\section*{Counting isolated etch pits in Ge on Si: one count, two densities}

\textbf{Problem.} Threading dislocations meet the surface of a Ge layer on Si with areal density $n=1.0 \times 10^{7}\,\mathrm{cm^{-2}}$, that is, $0.10\,\mu\mathrm{m^{-2}}$. Take the following model of a defect-selective etch. The dislocations emerge at independent, uniformly distributed positions on an unbounded surface. Each opens one circular pit centred on it, and nothing else opens a pit. After an etch time $t$ every pit has radius $r=vt$, whatever its neighbours, with an assumed growth rate $v=5\,\mathrm{nm/s}$.

A pit is \emph{isolated} if it neither touches nor overlaps another. After $t_1=100\,\mathrm{s}$ the isolated pits are counted in a square field of side $L=100\,\mu\mathrm{m}$. A pit belongs to the field if its centre does, and neighbours outside the field are included in judging isolation. Counts and area fractions are expectation values, and all results are those of this model.

\begin{enumerate}
\item[(a)] Find the density $m$ of isolated pits and their count in the field.
\item[(b)] Find the largest count that any dislocation density can give at this pit radius.
\item[(c)] Find the other density that gives the count of part (a).
\item[(d)] Distinguish the two densities, first from the fraction of the surface outside all pits, then by continuing the etch to a total time $t_2=150\,\mathrm{s}$.
\item[(e)] Find the longest etch for which $m$ falls short of $n$ by no more than the fraction $\delta=10\,\%$.
\end{enumerate}

\subsection*{Solution}

\textbf{Student:} For (a) I have $r_1=vt_1=0.500\,\mu\mathrm{m}$. A pit covers an area $\pi r^2$, so I required that area to be free of other dislocations. What is wrong with that?

\textbf{Lecturer:} Put a second dislocation at a distance $3r/2$. It lies outside the first pit, yet the pits overlap. Two discs of radius $r$ meet whenever their centres are at most $2r$ apart, so the region that must be empty has area
\begin{equation}
a=\pi(2r)^2=4\pi r^2 .
\end{equation}

\textbf{Student:} Then it is empty with probability $1-na$.

\textbf{Lecturer:} That would be negative for $na>1$. Place $nS$ dislocations on a surface of area $S$, and choose one whose disc of area $a$ lies within the surface. Each of the other $nS-1$ misses the disc with probability $1-a/S$. Their positions are independent, so the probabilities multiply. Enlarging the surface at fixed $n$ and $a$ gives
\begin{equation}
P=\lim_{S\to\infty}\left(1-\frac{a}{S}\right)^{nS-1}=e^{-na}.
\label{eq:empty}
\end{equation}
Your $1-na$ is the first two terms of its series.

\textbf{Student:} But the pits are not isolated independently. If one touches another, the other touches it too. Don't we need a factor of one half for pairs?

\textbf{Lecturer:} No. An overlapping pair removes both pits from the count. Give each pit a score of 1 if it is isolated and 0 otherwise. The count is the sum of the scores, and the mean of a sum is the sum of the means, whether or not the terms are independent. Each score has mean $P$, so
\begin{equation}
m=nP=n\,e^{-4\pi r^2n}.
\label{eq:m}
\end{equation}
At $t_1$ the excluded area is $a_1=3.14\,\mu\mathrm{m^2}$, so $a_1n=0.314$ and $P=0.7304$. The density of isolated pits and their count are
\begin{equation}
m_1=0.07304\,\mu\mathrm{m^{-2}},\qquad C_1=m_1L^2=730,
\end{equation}
out of $nL^2=1000$ dislocations in the field.

\textbf{Student:} Part (b) makes no sense to me. More dislocations make more pits, so why should there be a largest count?

\textbf{Lecturer:} An added pit is itself isolated with probability $e^{-an}$. It also spoils every isolated pit whose centre lies within $2r$ of its own, and on average there are $am=an\,e^{-an}$ of those. The derivative of Eq.~\eqref{eq:m} is this gain minus this loss:
\begin{equation}
\frac{\partial m}{\partial n}=(1-an)\,e^{-an}.
\end{equation}
It is positive for $an<1$ and negative for $an>1$, so the maximum lies at
\begin{equation}
n_*=\frac{1}{4\pi r^2},\qquad m_{\max}=\frac{1}{4\pi e\,r^2}.
\label{eq:peak}
\end{equation}
At radius $r_1$ this gives $n_*=3.18 \times 10^{7}\,\mathrm{cm^{-2}}$ and $m_{\max}=1.17 \times 10^{7}\,\mathrm{cm^{-2}}$. The largest count is $m_{\max}L^2=1171$.

\textbf{Student:} Our layer is below $n_*$. So I could etch longer, move it to the peak and count more pits?

\textbf{Lecturer:} The peak is a maximum over density at fixed radius. At fixed density, $\partial m/\partial r=-8\pi rn\,m$ is negative: growing pits lose their isolation and cannot regain it.

\textbf{Student:} For (c), then, I know the count and the radius, and I want $n$. That is one equation for one unknown. Why isn't that enough?

\textbf{Lecturer:} Introduce the pure numbers $x=an$ and $y=am$. Equation~\eqref{eq:m} becomes
\begin{equation}
x\,e^{-x}=y.
\label{eq:scaled}
\end{equation}
The left side rises from zero to $1/e$ at $x=1$, then falls back towards zero. For $0<y<1/e$ there are two roots, $x_-<1<x_+$. They merge at $y=1/e$, and above that there is none. Our count gives $y=a_1m_1=0.2295$. The lower root is the $x_-=0.314$ that we started from, and solving numerically on $x>1$ gives $x_+=2.31$. Dividing by $a_1$,
\begin{equation}
n_-=1.00 \times 10^{7}\,\mathrm{cm^{-2}},\qquad n_+=7.35 \times 10^{7}\,\mathrm{cm^{-2}}.
\end{equation}
A layer with $7.35$ times as many dislocations gives the same count.

\textbf{Student:} I don't trust the second root. I can correct for overlap by starting from $x=y$ and repeatedly replacing $x$ by $ye^{x}$. That converges to a single answer.

\textbf{Lecturer:} It converges to $x_-$ whichever layer you have. For $x<x_-$, Eq.~\eqref{eq:scaled} gives $x<ye^{x}<ye^{x_-}=x_-$. Your starting value $y$ is below $x_-$, so the sequence rises, stays below $x_-$ and tends to it. You chose the root when you chose the method. A larger field does not decide either, since both mean counts scale with $L^2$.

\textbf{Student:} Then what in the image tells the layers apart?

\textbf{Lecturer:} The area between the pits, which is part (d). A point of the surface lies outside all pits if no dislocation is within $r$ of it. Here your area $\pi r^2$ is the right one. The argument of Eq.~\eqref{eq:empty} gives the unpitted fraction
\begin{equation}
f=e^{-\pi r^2n}.
\end{equation}
Hence $P=f^4$, and
\begin{equation}
n=\frac{m}{f^4}.
\label{eq:area}
\end{equation}
This has one value, and it does not require the radius. At $t_1$ the two layers have $f_-=0.9245$ and $f_+=0.5615$. With the same $m_1$, Eq.~\eqref{eq:area} returns $0.100\,\mu\mathrm{m^{-2}}$ and $0.735\,\mu\mathrm{m^{-2}}$.

\textbf{Student:} Suppose I record counts and no areas. Won't a second count be just as ambiguous as the first?

\textbf{Lecturer:} Taken alone, yes. In the ratio of the two counts, however, the prefactor $n$ of Eq.~\eqref{eq:m} cancels, leaving $C_1/C_2=\exp[4\pi(r_2^2-r_1^2)n]$. Therefore
\begin{equation}
n=\frac{\ln(C_1/C_2)}{4\pi\,(r_2^2-r_1^2)}.
\end{equation}
At $t_2$ the radius is $r_2=0.750\,\mu\mathrm{m}$. By Eq.~\eqref{eq:m}, the count for our layer falls to $C_2=493$, while that for the denser layer falls to $41$. For ours,
\begin{equation}
n=\frac{\ln( 730 / 493 )}{ 3.927\,\mu\mathrm{m^2} }=0.100\,\mu\mathrm{m^{-2}}=1.00 \times 10^{7}\,\mathrm{cm^{-2}}.
\end{equation}

\textbf{Student:} I would rather etch so briefly that I can use the count as it stands.

\textbf{Lecturer:} That is part (e). The condition $m/n\ge 1-\delta$ means $4\pi r^2n\le-\ln(1-\delta)$. With $r=vt$,
\begin{equation}
t\le t_{\max}=\frac{1}{v}\sqrt{\frac{-\ln(1-\delta)}{4\pi n}}=57.9\,\mathrm{s},
\end{equation}
which corresponds to a radius of $0.290\,\mu\mathrm{m}$. The etch of duration $t_1$ exceeds this limit, and its count misses $27.0\,\%$ of the dislocations.

\textbf{Student:} That is circular. The limit contains the density I am trying to measure.

\textbf{Lecturer:} An upper bound on the density is enough. Since $t_{\max}$ decreases as $n$ increases, a time computed from the bound satisfies the condition for every smaller density. Likewise, a bound at or below the $n_*$ of Eq.~\eqref{eq:peak} selects the lower root of Eq.~\eqref{eq:scaled}. Without such a bound, a single count with $0<m<m_{\max}$ fits two densities, and the unpitted fraction or a second count decides between them.

The count at $t_1$ rises to a peak at $n_*$ and falls again, so it passes through $C_1=730$ twice, at $n_-$ and at $n_+$. The curves show $mL^2$ against $n$ in the field of side $L=100\,\mu\mathrm{m}$, for the pit radii $r_1=0.500\,\mu\mathrm{m}$ at $t_1$ and $r_2=0.750\,\mu\mathrm{m}$ at $t_2$. On the curve for $t_2$ the same two densities give different counts, $493$ and $41$.

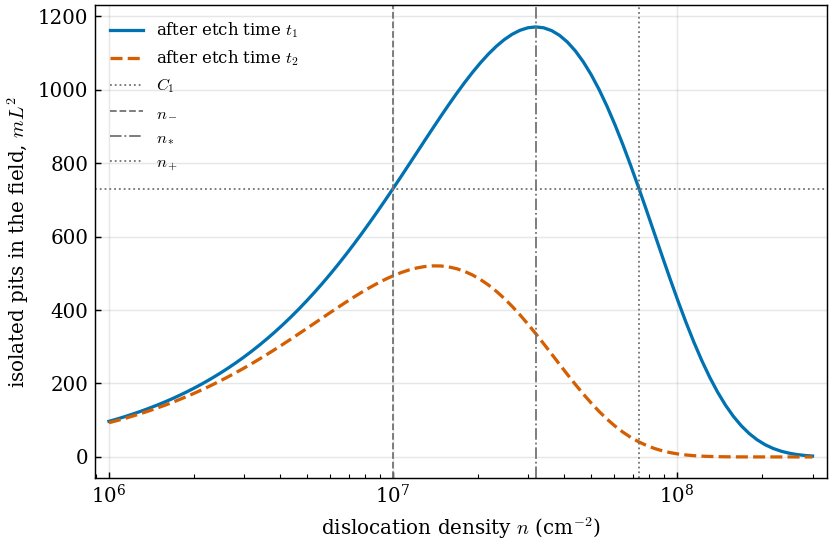

